# Plane-wave cutoff needed to represent a Gaussian

## Problem

A normalised s-type Gaussian orbital of exponent $a$ is expanded in plane waves, and all waves with kinetic energy above a cutoff $E_c$ are discarded.

- **(a)** Find the Fourier transform of the orbital.
- **(b)** Find the norm lost by truncation, and give its large-cutoff form with error bounds.
- **(c)** Find the cutoff that limits the loss to a tolerance $\delta$, and the kinetic energy discarded at that cutoff.
- **(d)** Carry the result over to a periodic crystal.
- **(e)** Find the cutoff that represents a product of two Gaussians with amplitude accuracy $\varepsilon$.
- **(f)** Find the errors that this cutoff leaves in the product, and compare it with the orbital cutoff.
- **(g)** Evaluate the results for a model Gaussian basis for silicon with a pseudopotential.

## Premises and conventions

**Units.** Hartree atomic units are used. Lengths are in bohr, exponents in bohr$^{-2}$ and energies in hartree. A plane wave $e^{i\mathbf q\cdot\mathbf r}$ has kinetic energy $q^2/2$, so a cutoff wave number $G_c$ corresponds to

$$E_c=\tfrac12G_c^2 .$$

The same cutoff expressed in rydberg has twice the numerical value.

**Orbital.** The Gaussian of exponent $a>0$ centred at $\mathbf A$ is

$$g_a(\mathbf r)=\left(\frac{2a}{\pi}\right)^{3/4}e^{-a|\mathbf r-\mathbf A|^2}.$$

Since $\int e^{-2ar^2}d^3r=(\pi/2a)^{3/2}$, it satisfies $\int g_a^2\,d^3r=1$. The word "norm" below means the integral of the squared modulus, written $\|f\|^2$.

**Fourier transform.** The transform and its inverse are

$$\tilde f(\mathbf q)=\int f(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r,\qquad f(\mathbf r)=\int\tilde f(\mathbf q)\,e^{i\mathbf q\cdot\mathbf r}\,\frac{d^3q}{(2\pi)^3}.$$

For square-integrable $f$, Parseval's theorem gives $\|f\|^2=\int|\tilde f|^2\,d^3q/(2\pi)^3$.

**Truncation.** The cutoff is sharp and spherical. The truncated function $f^<$ has the transform $\tilde f$ for $q\le G_c$ and zero for $q>G_c$. It is not renormalised.

**Special functions.** The upper incomplete gamma function and its regularised form are

$$\Gamma(s,x)=\int_x^\infty t^{s-1}e^{-t}\,dt,\qquad Q(s,x)=\frac{\Gamma(s,x)}{\Gamma(s)},$$

with $\Gamma(3/2)=\sqrt\pi/2$. The complementary error function is $\operatorname{erfc}w=(2/\sqrt\pi)\int_w^\infty e^{-v^2}dv$.

## Solution

### (a) Fourier transform of the orbital

**Step 1. One dimension.** A Gaussian factorises in Cartesian coordinates, so consider

$$I(k)=\int_{-\infty}^{\infty}e^{-az^2}e^{-ikz}\,dz .$$

Differentiate under the integral sign, use $z\,e^{-az^2}=-\frac1{2a}\frac{d}{dz}e^{-az^2}$, and integrate by parts. The boundary terms vanish, which leaves

$$I'(k)=\frac{i}{2a}\int_{-\infty}^{\infty}\left(\frac{d}{dz}e^{-az^2}\right)e^{-ikz}\,dz=-\frac{k}{2a}\,I(k).$$

With the initial value $I(0)=\sqrt{\pi/a}$, the solution is $I(k)=\sqrt{\pi/a}\;e^{-k^2/4a}$.

**Step 2. Three dimensions.** Multiplying three such factors and shifting the origin to $\mathbf A$ gives

$$\int e^{-a|\mathbf r-\mathbf A|^2}e^{-i\mathbf q\cdot\mathbf r}\,d^3r=\left(\frac\pi a\right)^{3/2}e^{-i\mathbf q\cdot\mathbf A}\,e^{-q^2/4a}. \tag{1}$$

Including the normalisation constant,

$$\tilde g_a(\mathbf q)=\left(\frac{2\pi}{a}\right)^{3/4}e^{-i\mathbf q\cdot\mathbf A}\,e^{-q^2/4a},\qquad |\tilde g_a|^2=\left(\frac{2\pi}{a}\right)^{3/2}e^{-q^2/2a}. \tag{2}$$

The centre enters through a phase, so $|\tilde g_a|^2$ is isotropic and independent of the position of the orbital.

### (b) Norm lost by truncation

**Step 3. Truncation is the best approximation in the norm.** Let $f$ be any square-integrable function built from plane waves with $q\le G_c$. Parseval's theorem splits its squared distance from $g_a$ into two non-negative parts:

$$\|g_a-f\|^2=\int_{q\le G_c}|\tilde g_a-\tilde f|^2\frac{d^3q}{(2\pi)^3}+\int_{q>G_c}|\tilde g_a|^2\frac{d^3q}{(2\pi)^3}.$$

The second part does not depend on $f$, and the first vanishes for $f=g_a^<$. The least squared error is therefore the second part, which is also the lost norm:

$$\Delta=\|g_a-g_a^<\|^2=1-\|g_a^<\|^2 .$$

**Step 4. The tail integral.** Insert (2) and integrate over angles, which supplies $4\pi q^2$:

$$\Delta=\frac1{2\pi^2}\left(\frac{2\pi}{a}\right)^{3/2}\int_{G_c}^\infty q^2e^{-q^2/2a}\,dq .$$

Substitute $t=q^2/2a$, the kinetic energy of the wave divided by $a$. Then $q^2dq=\sqrt2\,a^{3/2}\,t^{1/2}dt$, and the lower limit becomes $x=G_c^2/2a=E_c/a$. The constants combine to

$$\frac{1}{2\pi^2}\left(\frac{2\pi}{a}\right)^{3/2}\sqrt2\,a^{3/2}=\frac2{\sqrt\pi}=\frac1{\Gamma(3/2)} .$$

Hence

$$\boxed{\;\Delta=\frac2{\sqrt\pi}\int_x^\infty t^{1/2}e^{-t}\,dt=Q\!\left(\frac32,\frac{E_c}{a}\right)\;} \tag{3}$$

The loss depends on cutoff and exponent through their ratio $x$. It equals 1 at $x=0$ and decreases strictly to zero as $x\to\infty$.

**Step 5. Large-cutoff form.** One integration by parts gives

$$\int_x^\infty t^{1/2}e^{-t}\,dt=\sqrt x\,e^{-x}+\frac12\int_x^\infty t^{-1/2}e^{-t}\,dt .$$

With $t=v^2$, the last integral equals $\sqrt\pi\operatorname{erfc}\sqrt x$. Therefore

$$\Delta(x)=\Delta_0(x)+\operatorname{erfc}\sqrt x,\qquad \Delta_0(x)=\frac2{\sqrt\pi}\sqrt x\,e^{-x}. \tag{4}$$

In the remaining integral $t^{-1/2}<x^{-1/2}$ for $t>x$, so for every $x>0$

$$0<\operatorname{erfc}\sqrt x<\frac{e^{-x}}{\sqrt{\pi x}}=\frac{\Delta_0(x)}{2x}. \tag{5}$$

Combining (4) and (5),

$$\Delta_0<\Delta<\Delta_0\left(1+\frac1{2x}\right). \tag{6}$$

For $E_c\gg a$ the loss is thus

$$\boxed{\;\Delta\simeq\frac2{\sqrt\pi}\sqrt{\frac{E_c}{a}}\;e^{-E_c/a}\;}$$

By (6), this form underestimates the loss, with a relative error below $a/(2E_c)$.

### (c) Cutoff for a prescribed loss

**Step 6. Inversion.** Because $\Delta(x)$ decreases strictly from 1 to 0, the equation $Q(3/2,x_\delta)=\delta$ has a single root for each $0<\delta<1$. The condition $\Delta\le\delta$ is equivalent to

$$E_c\ge a\,x_\delta . \tag{7}$$

At fixed tolerance the required cutoff is proportional to the exponent.

The root can be bracketed with elementary functions. The function $\Delta_0$ has its maximum $\sqrt{2/(\pi e)}$ at $x=1/2$ and decreases beyond it. For $\delta$ below this maximum, let $x_0>1/2$ solve $\Delta_0(x_0)=\delta$. Taking logarithms,

$$x_0=\ln\frac1\delta+\frac12\ln\frac{4x_0}{\pi}. \tag{8}$$

Put $u=1/(2x_0)$. By (6), $\ln\Delta(x_0)$ lies above $\ln\delta$ by a positive amount smaller than $\ln(1+u)$. Differentiating (3) gives $d\Delta/dx=-\Delta_0$, so for $x\ge x_0$ the bound (6) also yields

$$-\frac{d\ln\Delta}{dx}=\frac{\Delta_0}{\Delta}>\frac1{1+u}.$$

The excess of $\ln\Delta$ over $\ln\delta$ is therefore used up within an interval shorter than $(1+u)\ln(1+u)$:

$$x_0<x_\delta<x_0+(1+u)\ln(1+u). \tag{9}$$

**Step 7. Discarded kinetic energy.** The kinetic energy operator is diagonal in plane waves, with eigenvalue $q^2/2=at$. The discarded part follows on inserting this factor in (3):

$$\Delta T=\frac{2a}{\sqrt\pi}\int_x^\infty t^{3/2}e^{-t}\,dt=\frac{3a}2\,Q\!\left(\frac52,x\right).$$

Setting $x=0$ gives the whole kinetic energy, $T=3a/2$. Integration by parts gives $\Gamma(5/2,x)=x^{3/2}e^{-x}+\frac32\Gamma(3/2,x)$, and so

$$\Delta T=E_c\,\Delta_0+\frac{3a}{2}\,\Delta . \tag{10}$$

Every discarded wave has an energy above $E_c$, and $\Delta_0<\Delta$. These two facts give

$$E_c\,\Delta<\Delta T<\left(E_c+\frac{3a}2\right)\Delta . \tag{11}$$

**Step 8. Several exponents.** At fixed $E_c$ the loss (3) increases with $a$. The cutoff $a_{\max}x_\delta$, set by the largest exponent of a basis, therefore meets the tolerance for every primitive Gaussian in it. Truncation is linear, so for a contraction $\chi=\sum_i c_i\,g_{a_i}$ the triangle inequality gives

$$\|\chi-\chi^<\|^2\le\Big(\sum_i|c_i|\Big)^2\,Q\!\left(\frac32,\frac{E_c}{a_{\max}}\right).$$

### (d) Periodic crystal

**Step 9. Coefficients of a Bloch sum.** Take a lattice with translations $\mathbf L$, reciprocal vectors $\mathbf G$ and cell volume $\Omega$. The Bloch sum of the Gaussian at wave vector $\mathbf k$ is

$$\phi_{\mathbf k}(\mathbf r)=\sum_{\mathbf L}e^{i\mathbf k\cdot\mathbf L}\,g_a(\mathbf r-\mathbf L).$$

Expand it in the waves $\Omega^{-1/2}e^{i(\mathbf k+\mathbf G)\cdot\mathbf r}$, which are orthonormal in one cell. Since $e^{i\mathbf G\cdot\mathbf L}=1$, the coefficients are

$$c_{\mathbf k+\mathbf G}=\frac1{\sqrt\Omega}\sum_{\mathbf L}\int_{\rm cell}g_a(\mathbf r-\mathbf L)\,e^{-i(\mathbf k+\mathbf G)\cdot(\mathbf r-\mathbf L)}\,d^3r=\frac{\tilde g_a(\mathbf k+\mathbf G)}{\sqrt\Omega}.$$

The last equality holds because the translated cells fill all space.

**Step 10. Average over the Brillouin zone.** The zone has volume $(2\pi)^3/\Omega$. As $\mathbf k$ runs over the zone and $\mathbf G$ over the reciprocal lattice, $\mathbf q=\mathbf k+\mathbf G$ covers reciprocal space once. The zone average of the discarded norm per cell is then

$$\frac{\Omega}{(2\pi)^3}\int_{\rm BZ}d^3k\sum_{|\mathbf k+\mathbf G|>G_c}|c_{\mathbf k+\mathbf G}|^2=\int_{q>G_c}|\tilde g_a|^2\frac{d^3q}{(2\pi)^3}=\Delta .$$

The same formula with $G_c=0$ shows that the zone average of the whole norm is 1. Equation (3) thus gives the zone-averaged loss for any lattice, whatever the overlap between neighbouring Gaussians.

Counting the retained waves by the same argument gives their mean number per $\mathbf k$ point:

$$\bar N=\frac{\Omega}{(2\pi)^3}\,\frac{4\pi}3G_c^3=\frac{\Omega\,(2E_c)^{3/2}}{6\pi^2}. \tag{12}$$

With (7), $\bar N$ grows as $a^{3/2}$ at fixed tolerance.

### (e) Products of Gaussians

**Step 11. The product is a Gaussian.** A density built from s-type Gaussian orbitals is a linear combination of products $\rho_{ab}=g_a\,g_b$, with centres $\mathbf A$ and $\mathbf B$. Define

$$p=a+b,\qquad \mathbf P=\frac{a\mathbf A+b\mathbf B}{p},\qquad d=|\mathbf A-\mathbf B| .$$

Completing the square gives

$$a|\mathbf r-\mathbf A|^2+b|\mathbf r-\mathbf B|^2=p\,|\mathbf r-\mathbf P|^2+\frac{ab}{p}\,d^2 .$$

Collecting the constants,

$$\rho_{ab}(\mathbf r)=S\left(\frac p\pi\right)^{3/2}e^{-p|\mathbf r-\mathbf P|^2},\qquad S=\left(\frac{2\sqrt{ab}}{p}\right)^{3/2}e^{-abd^2/p}. \tag{13}$$

The function multiplying $S$ integrates to 1, so $S$ is the overlap integral. The inequality $2\sqrt{ab}\le a+b$ shows that $0<S\le1$.

**Step 12. Its Fourier amplitude.** Equation (1), with exponent $p$ and centre $\mathbf P$, gives

$$\tilde\rho_{ab}(\mathbf q)=S\,e^{-i\mathbf q\cdot\mathbf P}\,e^{-q^2/4p}.$$

Write $E_\rho=G_\rho^2/2$ for the cutoff applied to the product. The amplitude at this cutoff, relative to the amplitude at $q=0$, is

$$\frac{|\tilde\rho_{ab}(G_\rho)|}{\tilde\rho_{ab}(0)}=e^{-G_\rho^2/4p}=e^{-E_\rho/2p}. \tag{14}$$

The density $g_a^2$ of a single orbital has $p=2a$ and $S=1$. Its amplitude at the cutoff is therefore $e^{-E_\rho/4a}$.

**Step 13. The cutoff.** Define amplitude accuracy $\varepsilon$, with $0<\varepsilon<1$, to mean that no discarded amplitude exceeds $\varepsilon$ times the amplitude at $q=0$. The modulus decreases with $q$, so the condition is $e^{-E_\rho/2p}\le\varepsilon$. The smallest cutoff that meets it is

$$\boxed{\;E_\rho=2p\ln\frac1\varepsilon\;} \tag{15}$$

For the density of one orbital this is $E_\rho=4a\ln(1/\varepsilon)$.

The periodic sum $\sum_{\mathbf L}\rho_{ab}(\mathbf r-\mathbf L)$ has Fourier coefficients $\tilde\rho_{ab}(\mathbf G)/\Omega$, by the argument of Step 9 at $\mathbf k=0$. The volume cancels in the ratio (14), so (15) is also sufficient in a crystal.

If the tolerance is placed on the absolute amplitude, the condition becomes $S\,e^{-E_\rho/2p}\le\varepsilon$. For $S>\varepsilon$ this gives

$$E_\rho^{\rm abs}=2p\ln\frac S\varepsilon , \tag{16}$$

and for $S\le\varepsilon$ no amplitude of the product exceeds the tolerance. Since $p\le2a_{\max}$ and $S\le1$, the cutoff $4a_{\max}\ln(1/\varepsilon)$ meets both criteria for every product of primitives in a basis.

### (f) Errors left in the product

Put $y=E_\rho/2p$, which equals $\ln(1/\varepsilon)$ at the cutoff (15).

**Step 14. Largest error in real space.** The difference $\rho_{ab}-\rho_{ab}^<$ is the inverse transform of the discarded tail. The modulus of an integral is at most the integral of the modulus, so

$$|\rho_{ab}-\rho_{ab}^<|\le\frac{S}{2\pi^2}\int_{G_\rho}^\infty q^2e^{-q^2/4p}\,dq=S\left(\frac p\pi\right)^{3/2}Q\!\left(\frac32,y\right),$$

where the substitution is $t=q^2/4p$. At $\mathbf r=\mathbf P$ all the discarded waves are in phase and the bound is attained. Dividing by the peak value in (13) and using (6),

$$\frac{\max|\rho_{ab}-\rho_{ab}^<|}{\rho_{ab}(\mathbf P)}=Q\!\left(\frac32,y\right)>2\sqrt{\frac y\pi}\;\varepsilon . \tag{17}$$

For $y>\pi/4$ the largest error, relative to the peak, therefore exceeds $\varepsilon$.

**Step 15. Coulomb self-energy.** The transform of $1/r$ is $4\pi/q^2$. By the convolution theorem, the self-energy of the product is

$$J=\frac12\int\frac{4\pi}{q^2}\,|\tilde\rho_{ab}|^2\frac{d^3q}{(2\pi)^3}=\frac{S^2}{\pi}\int_0^\infty e^{-q^2/2p}\,dq=S^2\sqrt{\frac p{2\pi}} .$$

Truncation removes the part of this integral beyond $G_\rho$. Substituting $v=q/\sqrt{2p}$ and applying (5) at $x=2y$,

$$\frac{\Delta J}{J}=\operatorname{erfc}\sqrt{2y}<\frac{\varepsilon^2}{\sqrt{2\pi y}} . \tag{18}$$

The bound contains $\varepsilon^2$ because the energy is quadratic in the amplitudes.

**Step 16. Comparison of the two cutoffs.** By (2), the relative amplitude of the orbital at its cutoff is $e^{-E_c/2a}$. An amplitude accuracy $\varepsilon$ for the orbital thus needs $2a\ln(1/\varepsilon)$, which is half the cutoff needed for its density.

Now let the orbital be held to a norm loss $\delta$, so that $E_c=ax_\delta$, and its density to an amplitude accuracy $\varepsilon=\delta$. Then

$$\frac{E_\rho}{E_c}=\frac{4\ln(1/\delta)}{x_\delta}. \tag{19}$$

For $x_\delta>\pi/4$, the bound (6) gives $\delta>\Delta_0(x_\delta)>e^{-x_\delta}$. Hence $x_\delta>\ln(1/\delta)$ and the ratio is below 4. As $\delta\to0$, equations (8) and (9) give $x_\delta/\ln(1/\delta)\to1$, and the ratio tends to 4.

The square of the truncated orbital contains sums of two retained wave vectors, which have length at most $2G_c$. It is therefore represented without further loss at the cutoff $4E_c$. By (19), that cutoff also represents the density of the untruncated Gaussian with amplitude accuracy $\delta$, provided $x_\delta>\pi/4$.

### (g) Illustration: a model silicon pseudopotential basis

**Model.** The valence s space of a silicon atom with a pseudopotential is represented by four primitives with the assumed exponents 1.2, 0.4, 0.15 and 0.05 bohr$^{-2}$. The model crystal has an assumed neighbour distance of 4.4 bohr and an assumed cell volume of 260 bohr$^3$. All results below belong to this model. The prescribed tolerances are $\delta$ = 10⁻⁶ for the norm and $\varepsilon$ = 10⁻⁶ for the amplitude.

**Dimensionless cutoffs.** Equation (8) gives $x_0$ = 15.300, and the upper limit in (9) is 15.333. Solving $\Delta(x_\delta)=\delta$ with (4) gives $x_\delta$ = 15.332, inside this bracket. At that root the large-cutoff form gives $\Delta_0$ = 9.69 × 10⁻⁷, which is low by 3.1 per cent, within the bound $1/(2x_\delta)$ of 3.3 per cent. For the products, $y=\ln(1/\varepsilon)$ = 13.816.

**Cutoffs for each primitive.** Equations (7) and (15), the latter with $p=2a$, give:

| $a$ (bohr$^{-2}$) | Orbital: $E_c=ax_\delta$ (hartree) | Density: $E_\rho=4ay$ (hartree) |
|---|---|---|
| 1.2 | 18.4 | 66.3 |
| 0.4 | 6.13 | 22.1 |
| 0.15 | 2.30 | 8.29 |
| 0.05 | 0.767 | 2.76 |

In every row the ratio (19) is 3.60, which is below 4.

How much cutoff does a tighter tolerance cost? The plot shows the orbital cutoff (7) and the density cutoff (15) against the common tolerance $\delta=\varepsilon$ for the steepest primitive, $a$ = 1.2 bohr$^{-2}$, with the prescribed value 10⁻⁶ marked. Each further factor of ten adds 11.1 hartree to $E_\rho$ and only about a quarter of that to $E_c$, and $E_\rho$ stays below $4E_c$ over the whole range.

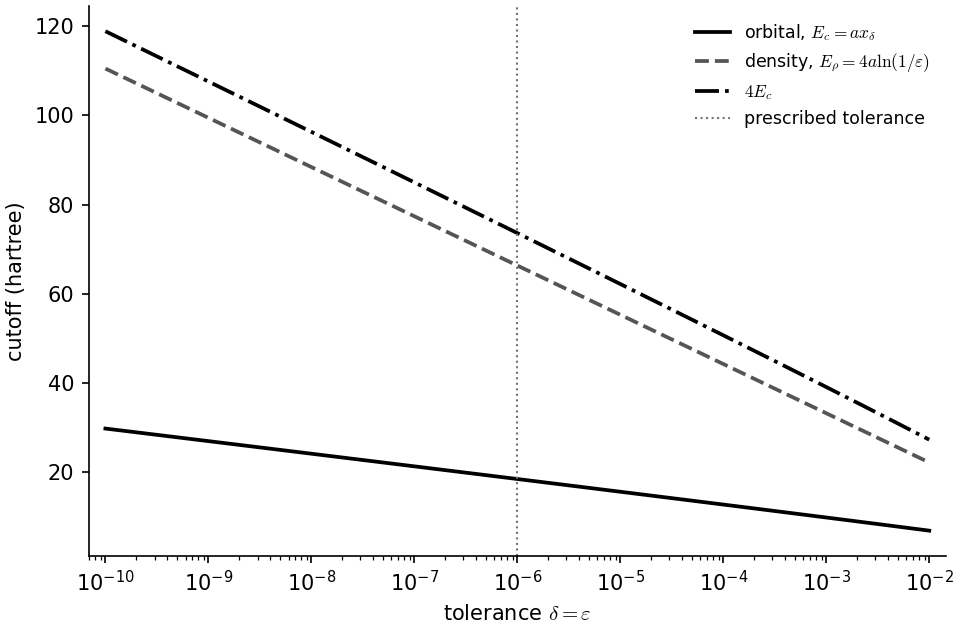

**Orbital expansion.** By Step 8 the first row sets the cutoff for the basis. It corresponds to $G_c$ = 6.07 bohr$^{-1}$ and, by (12), to a mean of 980 plane waves per $\mathbf k$ point. The steepest primitive has a kinetic energy of 1.80 hartree. By (10), truncation removes 1.96 × 10⁻⁵ hartree of it, or 0.534 meV.

**Products on neighbouring atoms.** Two copies of the steepest primitive on neighbouring sites have, by (13), the overlap $S$ = 9.02 × 10⁻⁶. Their product needs $E_\rho^{\rm abs}$ = 10.6 hartree according to (16). The steepest and the most diffuse primitive on neighbouring sites have $p$ = 1.25 bohr$^{-2}$ and $S$ = 0.0969, and need 28.7 hartree. Both values lie below the 66.3 hartree required by the one-centre density of the steepest primitive.

**Errors in that density.** At its cutoff, $G_\rho$ = 11.5 bohr$^{-1}$, the largest real-space error (17) is 4.34 × 10⁻⁶ of the peak value, or 4.34 times $\varepsilon$. The Coulomb self-energy is $J$ = 0.618 hartree, and by (18) the fraction lost is 1.05 × 10⁻¹³.

**Result.** Every primitive of the model basis loses at most the norm $\delta$ at the orbital cutoff

$E_c$ = **18.4 hartree** = 36.8 rydberg = 501 eV,

and every product of two primitives is represented with amplitude accuracy $\varepsilon$ at the density cutoff

$E_\rho$ = **66.3 hartree** = 133 rydberg = 1805 eV.